# Why must a stationary Gaussian Markov process have an exponential correlation function?

I am modelling the position of an overdamped silica bead in an optical trap in water as a stationary Gaussian process. Starting from a linear Langevin equation with white noise, I get the autocorrelation $\sigma^2e^{-|t|/\tau}$. Doob's theorem is supposed to give the same function from the Markov property, with no equation of motion put in.

How is that proved, in both directions? What replaces the exponential when there are several coordinates? And if my trap is stiffer along one axis than along the other, is the position measured along an arbitrary direction still Markov?

---

## Answer

The proof splits a future value into a part linear in the present value and a remainder. The process is Markov precisely when this remainder is uncorrelated with the past. That condition is a functional equation whose continuous solutions are exponentials. The steps are the same for one coordinate and for several, so I carry them out for a vector and then specialise.

### 1. Premises and statement

Let $X(t)$ be a real column vector with $n$ components, defined for all real $t$. Angle brackets denote ensemble averages, $\langle\,\cdot\mid\cdot\,\rangle$ a conditional average, $\mathsf T$ the transpose and $I$ the unit matrix. There are three premises.

**(P1) Gaussian.** For any finite set of times, the components of $X$ at those times are jointly Gaussian. Singular joint covariances are allowed.

**(P2) Stationary.** All joint distributions are invariant under a common shift of the times. The mean is then constant, and we subtract it, so that $\langle X\rangle=0$. The correlation matrix

$$C(t)=\langle X(t_0+t)\,X(t_0)^{\mathsf T}\rangle$$

does not depend on $t_0$. Shifting $t_0$ by $-t$ and transposing gives $C(-t)=C(t)^{\mathsf T}$.

**(P3) Continuous and non-degenerate.** $C(t)$ is continuous, and $C_0=C(0)$ is positive definite, hence invertible.

The process is called **Markov** if, for all times $t_1<\dots<t_N<t_{N+1}$, the distribution of $X(t_{N+1})$ given $X(t_1),\dots,X(t_N)$ equals its distribution given $X(t_N)$ alone.

Define the normalised correlation

$$R(t)=C(t)\,C_0^{-1},\qquad R(0)=I.$$

For $n=1$ write $C_0=\sigma^2$ and $R(t)=\rho(t)=C(t)/\sigma^2$.

> **Doob's theorem.** Under (P1)–(P3) the following statements are equivalent.
>
> (a) $X$ is Markov.
>
> (b) $R(t+s)=R(t)R(s)$ for all $t,s\ge0$.
>
> (c) There is a constant matrix $A$ such that $C(t)=e^{-At}C_0$ for $t\ge0$.
>
> For $n=1$, statement (c) reads $C(t)=\sigma^2e^{-|t|/\tau}$ with $0<\tau\le\infty$.

### 2. Conditioning on the present

We need one property of Gaussian variables: **jointly Gaussian vectors that are uncorrelated are independent.** To see it, take two such vectors $U$ and $V$ with zero means. Their joint characteristic function is

$$\big\langle e^{i(q^{\mathsf T}U+r^{\mathsf T}V)}\big\rangle=\exp\!\Big[-\tfrac12q^{\mathsf T}\langle UU^{\mathsf T}\rangle q-\tfrac12r^{\mathsf T}\langle VV^{\mathsf T}\rangle r-q^{\mathsf T}\langle UV^{\mathsf T}\rangle r\Big].$$

If $\langle UV^{\mathsf T}\rangle=0$, this is a function of $q$ times a function of $r$, which is the criterion for independence.

Now fix a present time $t_0$ and a lag $t>0$, and define the remainder $Y$ by

$$X(t_0+t)=R(t)\,X(t_0)+Y.\tag{1}$$

Being a linear combination of values of the process, $Y$ has zero mean and is jointly Gaussian with any finite set of them. Its correlation with the present value is

$$\langle Y X(t_0)^{\mathsf T}\rangle=C(t)-R(t)C_0=0,$$

so $Y$ is independent of $X(t_0)$. To find its covariance $\Sigma(t)=\langle YY^{\mathsf T}\rangle$, substitute (1) for the second factor. The term containing $X(t_0)$ drops out, which leaves

$$\Sigma(t)=\langle Y X(t_0+t)^{\mathsf T}\rangle=C_0-R(t)\,C(t)^{\mathsf T}.$$

Since $C(t)^{\mathsf T}=C_0R(t)^{\mathsf T}$, this is

$$\Sigma(t)=C_0-R(t)\,C_0\,R(t)^{\mathsf T}.\tag{2}$$

Fixing $X(t_0)=x_0$ turns the first term of (1) into a constant and, by independence, leaves the distribution of $Y$ unchanged. Therefore

$$X(t_0+t)\ \text{ given }\ X(t_0)=x_0\quad\text{is}\quad\mathcal N\big(R(t)x_0,\ \Sigma(t)\big),\tag{3}$$

where $\mathcal N(m,\Sigma)$ is the Gaussian distribution with mean $m$ and covariance $\Sigma$. The Markov property has not been used, so (3) holds for every process that satisfies the premises.

The correlation of the remainder with an *earlier* value, at time $t_0-s$ with $s\ge0$, follows from (1) in the same way:

$$\begin{aligned}\langle Y X(t_0-s)^{\mathsf T}\rangle&=C(t+s)-R(t)\,C(s)\\&=\big[R(t+s)-R(t)R(s)\big]\,C_0.\end{aligned}\tag{4}$$

Both directions of the equivalence between (a) and (b) follow from this identity.

### 3. The Markov property is equivalent to the product rule

**(a) implies (b).** Let $X$ be Markov and take $t,s>0$. Adding the earlier value to the condition does not change the distribution of the future value, so by (3)

$$\langle X(t_0+t)\mid X(t_0),X(t_0-s)\rangle=R(t)\,X(t_0).$$

By (1) this says that $\langle Y\mid X(t_0),X(t_0-s)\rangle=0$. We can compute the left side of (4) by averaging first at fixed $X(t_0)$ and $X(t_0-s)$, and then over those two values (the law of total expectation). In the inner average $X(t_0-s)$ is a constant, so

$$\langle YX(t_0-s)^{\mathsf T}\rangle=\Big\langle\langle Y\mid X(t_0),X(t_0-s)\rangle\,X(t_0-s)^{\mathsf T}\Big\rangle=0.$$

Because $C_0$ is invertible, (4) gives

$$R(t+s)=R(t)\,R(s),\qquad t,s\ge0,\tag{5}$$

where the cases $t=0$ and $s=0$ follow from $R(0)=I$.

**(b) implies (a).** Assume (5) and take any times $t_1<\dots<t_N<t_{N+1}$. In (1) choose $t_0=t_N$ and $t=t_{N+1}-t_N$. Applying (4) with $s=t_N-t_j$ gives

$$\langle Y X(t_j)^{\mathsf T}\rangle=0,\qquad j=1,\dots,N.$$

Stack $X(t_1),\dots,X(t_N)$ into one long vector. It is jointly Gaussian with $Y$ and uncorrelated with it, so $Y$ is independent of the whole stack. Fixing all the values $X(t_j)=x_j$ therefore leaves $Y$ distributed as $\mathcal N(0,\Sigma(t))$, and by (1) the future value is distributed as

$$\mathcal N\big(R(t)x_N,\ \Sigma(t)\big).$$

This does not contain $x_1,\dots,x_{N-1}$, and it coincides with the distribution (3) conditioned on $x_N$ alone. The process is Markov.

### 4. The product rule is equivalent to an exponential

**(b) implies (c).** Premise (P3) supplies continuity, so differentiability has to be derived. Define

$$J=\int_0^\varepsilon R(s)\,ds.$$

Continuity gives $J/\varepsilon\to I$ as $\varepsilon\to0$, so we can fix an $\varepsilon>0$ for which $J$ is invertible. Integrating (5) over $s$ from $0$ to $\varepsilon$ and multiplying by $J^{-1}$ from the right gives

$$R(t)=\left[\int_t^{t+\varepsilon}R(t')\,dt'\right]J^{-1}.$$

The integrand is continuous, so by the fundamental theorem of calculus the right side is continuously differentiable for $t\ge0$, with a one-sided derivative at zero. We may therefore define

$$A=-\dot R(0^+).$$

Differentiating $R(h+t)=R(h)R(t)$ with respect to $h$ at $h=0^+$ gives $\dot R(t)=-AR(t)$. Then $e^{At}R(t)$ has zero derivative and equals $I$ at $t=0$, so $R(t)=e^{-At}$. Together with $C(-t)=C(t)^{\mathsf T}$ this gives

$$\boxed{C(t)=e^{-At}\,C_0,\qquad C(-t)=C_0\,e^{-A^{\mathsf T}t},\qquad t\ge0.}\tag{6}$$

**(c) implies (b).** The matrices $At$ and $As$ commute, so $e^{-A(t+s)}=e^{-At}e^{-As}$. The three statements are thus equivalent.

Continuity cannot be dropped from the premises. A scalar process whose values at distinct times are independent Gaussians of equal variance is stationary and Markov. It has $\rho(0)=1$ and $\rho(t)=0$ for $t\ne0$, which obeys (5) but is not $e^{-A|t|}$ for any finite $A$.

### 5. One coordinate: correlation and propagator

For $n=1$ the matrix $A$ is a real number. The Cauchy–Schwarz inequality gives $|\rho(t)|\le1$, which requires $A\ge0$.

If $A=0$, then $\langle[X(t)-X(0)]^2\rangle=2\sigma^2[1-\rho(t)]=0$. The process is a random constant, which is the case $\tau=\infty$. Otherwise put $\tau=1/A$, and (6) becomes

$$\boxed{C(t)=\sigma^2e^{-|t|/\tau}.}\tag{7}$$

By (2) and (3), the conditional mean and variance a time $t>0$ after the value $x_0$ are

$$\boxed{m(t)=x_0\,e^{-t/\tau},\qquad\Sigma(t)=\sigma^2\big(1-e^{-2t/\tau}\big).}\tag{8}$$

The propagator, meaning the conditional probability density, is therefore

$$p(x,t\mid x_0)=\frac{1}{\sqrt{2\pi\sigma^2(1-e^{-2t/\tau})}}\exp\!\left[-\frac{(x-x_0e^{-t/\tau})^2}{2\sigma^2(1-e^{-2t/\tau})}\right].\tag{9}$$

It tends to $\delta(x-x_0)$ as $t\to0$ and to the stationary density $\mathcal N(0,\sigma^2)$ as $t\to\infty$. By the Markov property, every multi-time density is the stationary density times a product of such propagators. The two numbers $\sigma$ and $\tau$ thus determine all joint distributions, and they are those of the Ornstein–Uhlenbeck process.

### 6. Several coordinates: which matrices $A$ can occur?

The scalar condition $A\ge0$ has a matrix counterpart. Define the symmetric matrix $D$ by

$$2D=AC_0+C_0A^{\mathsf T}.\tag{10}$$

Inserting $R=e^{-At}$ in (2) and differentiating gives $\dot\Sigma=2e^{-At}De^{-A^{\mathsf T}t}$. Since $\Sigma(0)=0$,

$$\Sigma(t)=2\int_0^te^{-At'}\,D\,e^{-A^{\mathsf T}t'}\,dt'.\tag{11}$$

A covariance is positive semidefinite, and $\Sigma(t)/t\to2D$ as $t\to0^+$. Hence **$D$ must be positive semidefinite.**

This condition is also sufficient. Given a positive definite $C_0$ and an $A$ that satisfy it, (11) shows that $\Sigma(t)$ is a valid covariance, so (3) defines a transition rule. A step of length $s$ followed by an independent step of length $t$ produces a Gaussian with mean $R(t)R(s)x_0=R(t+s)x_0$ and, by (2) and (5), covariance

$$R(t)\,\Sigma(s)\,R(t)^{\mathsf T}+\Sigma(t)=\Sigma(t+s).$$

This is the Chapman–Kolmogorov equation for the rule. The rule also preserves $\mathcal N(0,C_0)$, because $RC_0R^{\mathsf T}+\Sigma=C_0$. The joint distributions built from it are therefore consistent, and Kolmogorov's extension theorem provides a stationary Gaussian Markov process with correlation (6).

The condition on $D$ restricts the eigenvalues of $A$. Let $v^\dagger A=\lambda v^\dagger$ with $v\neq0$, where the dagger is the conjugate transpose. Then (10) gives

$$v^\dagger Dv=(\operatorname{Re}\lambda)\,v^\dagger C_0v,$$

so $\operatorname{Re}\lambda\ge0$. If all the real parts are positive, $e^{-At}\to0$ and the propagator relaxes to $\mathcal N(0,C_0)$ from any starting point.

### 7. The Fokker–Planck and Langevin equations follow

Differentiating $m=e^{-At}x_0$ and (2), and using (10), gives

$$\dot m=-Am,\qquad\dot\Sigma=2D-A\Sigma-\Sigma A^{\mathsf T}.\tag{12}$$

The characteristic function of the propagator is $\varphi(q,t)=\exp(iq^{\mathsf T}m-\tfrac12q^{\mathsf T}\Sigma q)$. Its gradient is $\nabla_q\varphi=(im-\Sigma q)\varphi$, so (12) yields

$$\begin{aligned}\partial_t\varphi&=\big(-iq^{\mathsf T}Am+q^{\mathsf T}A\Sigma q-q^{\mathsf T}Dq\big)\varphi\\&=-q^{\mathsf T}A\,\nabla_q\varphi-q^{\mathsf T}Dq\,\varphi.\end{aligned}$$

With $\varphi=\int e^{iq^{\mathsf T}x}p\,d^nx$, multiplication of $p$ by $x$ corresponds to $-i\nabla_q$, and $\nabla_x$ corresponds to $-iq$. Transforming back gives the Fokker–Planck equation

$$\partial_tp=\nabla\cdot(Ax\,p)+\nabla\cdot(D\,\nabla p),\tag{13}$$

read in the sense of distributions if $\Sigma$ is singular. This identifies $-Ax$ as the drift and $D$ as the diffusion matrix. For one coordinate, (10) reduces to $D=\sigma^2/\tau$.

Next choose a matrix $B$ with $BB^{\mathsf T}=2D$, which is possible because $D$ is positive semidefinite. Let $W$ be a vector of independent standard Wiener processes, and consider the Langevin equation

$$dX=-AX\,dt+B\,dW.\tag{14}$$

Its solution starting from $x_0$ is

$$X(t)=e^{-At}x_0+\int_0^te^{-A(t-t')}B\,dW(t').$$

The integral is Gaussian with zero mean, and by the Itô isometry its covariance is (11). So (14) has the propagator (3), and when started from $\mathcal N(0,C_0)$ it has the same joint distributions as our process. Every Markov process satisfying (P1)–(P3) can therefore be represented by a linear Langevin equation with white noise.

### 8. A projection need not be Markov

For a scalar process, the failure of (5) measures how much an earlier value changes the forecast. Suppose $|\rho(s)|<1$ and define

$$Z=X(t_0-s)-\rho(s)X(t_0).$$

This variable is uncorrelated with $X(t_0)$ and has variance $\sigma^2[1-\rho(s)^2]$. By (4), $\langle YZ\rangle=\sigma^2[\rho(t+s)-\rho(t)\rho(s)]$. With

$$b=\frac{\rho(t+s)-\rho(t)\rho(s)}{1-\rho(s)^2},\tag{15}$$

the combination $Y-bZ$ is uncorrelated with both $Z$ and $X(t_0)$, hence independent of that pair. Fixing the pair is the same as fixing $X(t_0)=x_0$ and $X(t_0-s)=x_-$, so (1) gives

$$\langle X(t_0+t)\mid x_0,x_-\rangle=\rho(t)\,x_0+b\,\big[x_--\rho(s)\,x_0\big].\tag{16}$$

The earlier value enters with weight $b$, which vanishes when the product rule holds.

Now take two independent processes $X_1$ and $X_2$ of the form (7), with parameters $\sigma_1,\tau_1$ and $\sigma_2,\tau_2$. The pair satisfies (6) with diagonal $A$, so it is Markov. A projection $u=c_1X_1+c_2X_2$ is stationary and Gaussian, with normalised correlation

$$\rho_u(t)=w_1e^{-|t|/\tau_1}+w_2e^{-|t|/\tau_2},\qquad w_j=\frac{c_j^2\sigma_j^2}{c_1^2\sigma_1^2+c_2^2\sigma_2^2}.\tag{17}$$

Multiplying out, and using $w_1+w_2=1$ in the form $w_j-w_j^2=w_1w_2$, gives for $t,s>0$

$$\rho_u(t+s)-\rho_u(t)\rho_u(s)=w_1w_2\big(e^{-t/\tau_1}-e^{-t/\tau_2}\big)\big(e^{-s/\tau_1}-e^{-s/\tau_2}\big).\tag{18}$$

By the theorem, $u$ is Markov if and only if $\tau_1=\tau_2$ or one of the weights is zero.

### 9. Numerical illustration: the trapped bead

Model the bead's position in the focal plane, $X=(x,y)^{\mathsf T}$, as a Markov process satisfying (P1)–(P3). Two physical premises fix $C_0$ and $A$.

First, the bead is in equilibrium at temperature $T$ in the potential $\tfrac12(k_xx^2+k_yy^2)$. With $K=\operatorname{diag}(k_x,k_y)$, the Boltzmann distribution is Gaussian with $C_0=k_BT\,K^{-1}$.

Second, the motion is overdamped: the conditional mean obeys the force balance $\gamma\dot m=-Km$. For the friction coefficient we take Stokes' law $\gamma=6\pi\eta a$, for a no-slip sphere of radius $a$ in steady creeping flow in an unbounded fluid of viscosity $\eta$.

Comparison with (12) gives $A=K/\gamma$. Then $C(t)$ is diagonal at every lag, so $x$ and $y$ are independent processes, with

$$\sigma_j^2=\frac{k_BT}{k_j},\qquad\tau_j=\frac{\gamma}{k_j},\qquad j=x,y.$$

Equation (10) gives $D=(k_BT/\gamma)\,I$, which is the Einstein relation.

Take $T$ = 300 K and the following assumed model parameters: $a$ = 500 nm, $\eta$ = 0.001 Pa s, $k_x$ = 1.0 × 10⁻⁵ N/m and $k_y$ = 4.0 × 10⁻⁵ N/m. The results below belong to this model. The friction coefficient is 9.42 × 10⁻⁹ kg/s and the diffusion coefficient is 4.39 × 10⁻¹³ m²/s. The two axes have

- $\sigma_x$ = 20.4 nm and $\tau_x$ = 0.942 ms,
- $\sigma_y$ = 10.2 nm and $\tau_y$ = 0.236 ms.

If the bead is found at $x_0$ = 50 nm, equations (7) and (8) give its later distribution along $x$:

| $t$ (ms) | $\rho_x(t)$ | mean (nm) | standard deviation (nm) |
|---|---|---|---|
| 0.1 | 0.899 | 45.0 | 8.90 |
| 0.5 | 0.588 | 29.4 | 16.5 |
| 1 | 0.346 | 17.3 | 19.1 |
| 3 | 0.0415 | 2.07 | 20.3 |

Since $x$ is Markov, these entries are unchanged by any knowledge of where the bead was before it reached $x_0$.

Now record the same bead along the diagonal, $u=(x+y)/\sqrt2$. The weights in (17) are $w_x$ = 0.80 and $w_y$ = 0.20. For equal lags $t=s=\Delta$, with $\Delta$ = 0.5 ms, we get $\rho_u(\Delta)$ = 0.495. The product rule would require $\rho_u(2\Delta)$ to equal $\rho_u(\Delta)^2$ = 0.245, whereas (17) gives 0.280. By (15), the earlier reading therefore carries the weight $b$ = 0.0465.

Suppose the present reading is $u$ = 20 nm. By (16), the mean reading a time $\Delta$ later is 10.36 nm if the reading a time $\Delta$ earlier was also 20 nm, and 8.50 nm if it was −20 nm. In this trap the pair $(x,y)$ is Markov, and so is each principal coordinate, but by (18) the position along any oblique direction is not.

Along which directions does the earlier reading matter most? The plot shows the weight $b$ from (15) for $u=x\cos\theta+y\sin\theta$ in the same trap, at equal lags $\Delta$ of 0.1 ms, 0.5 ms and 1 ms. The weight vanishes only on the two principal axes, and it peaks between the diagonal and the stiff axis $y$, where the smaller fluctuations of $y$ contribute to $u$ about as much as those of $x$.

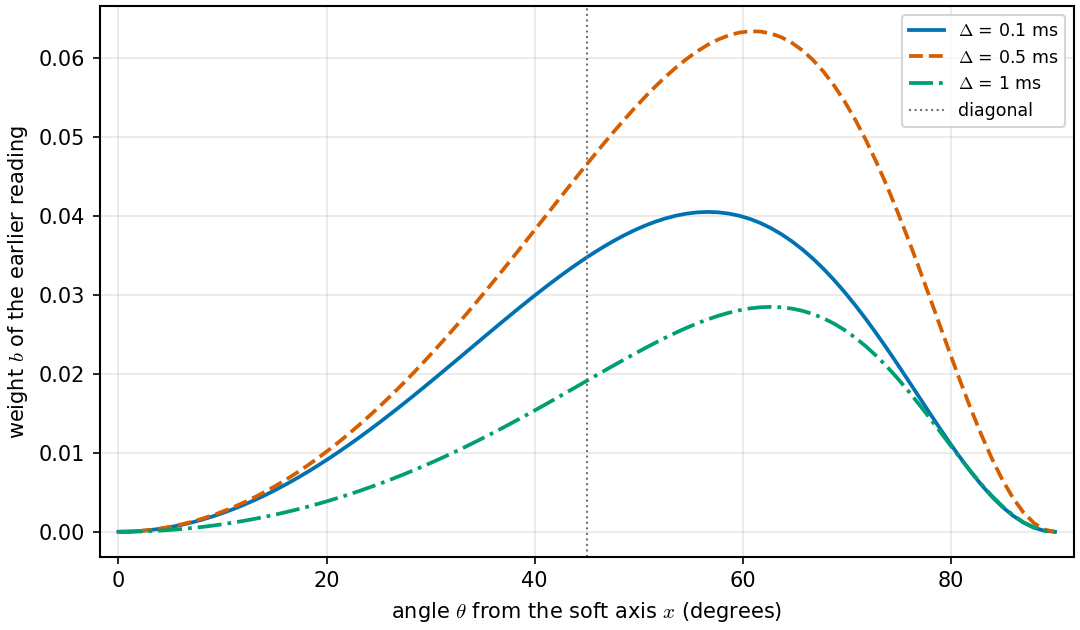

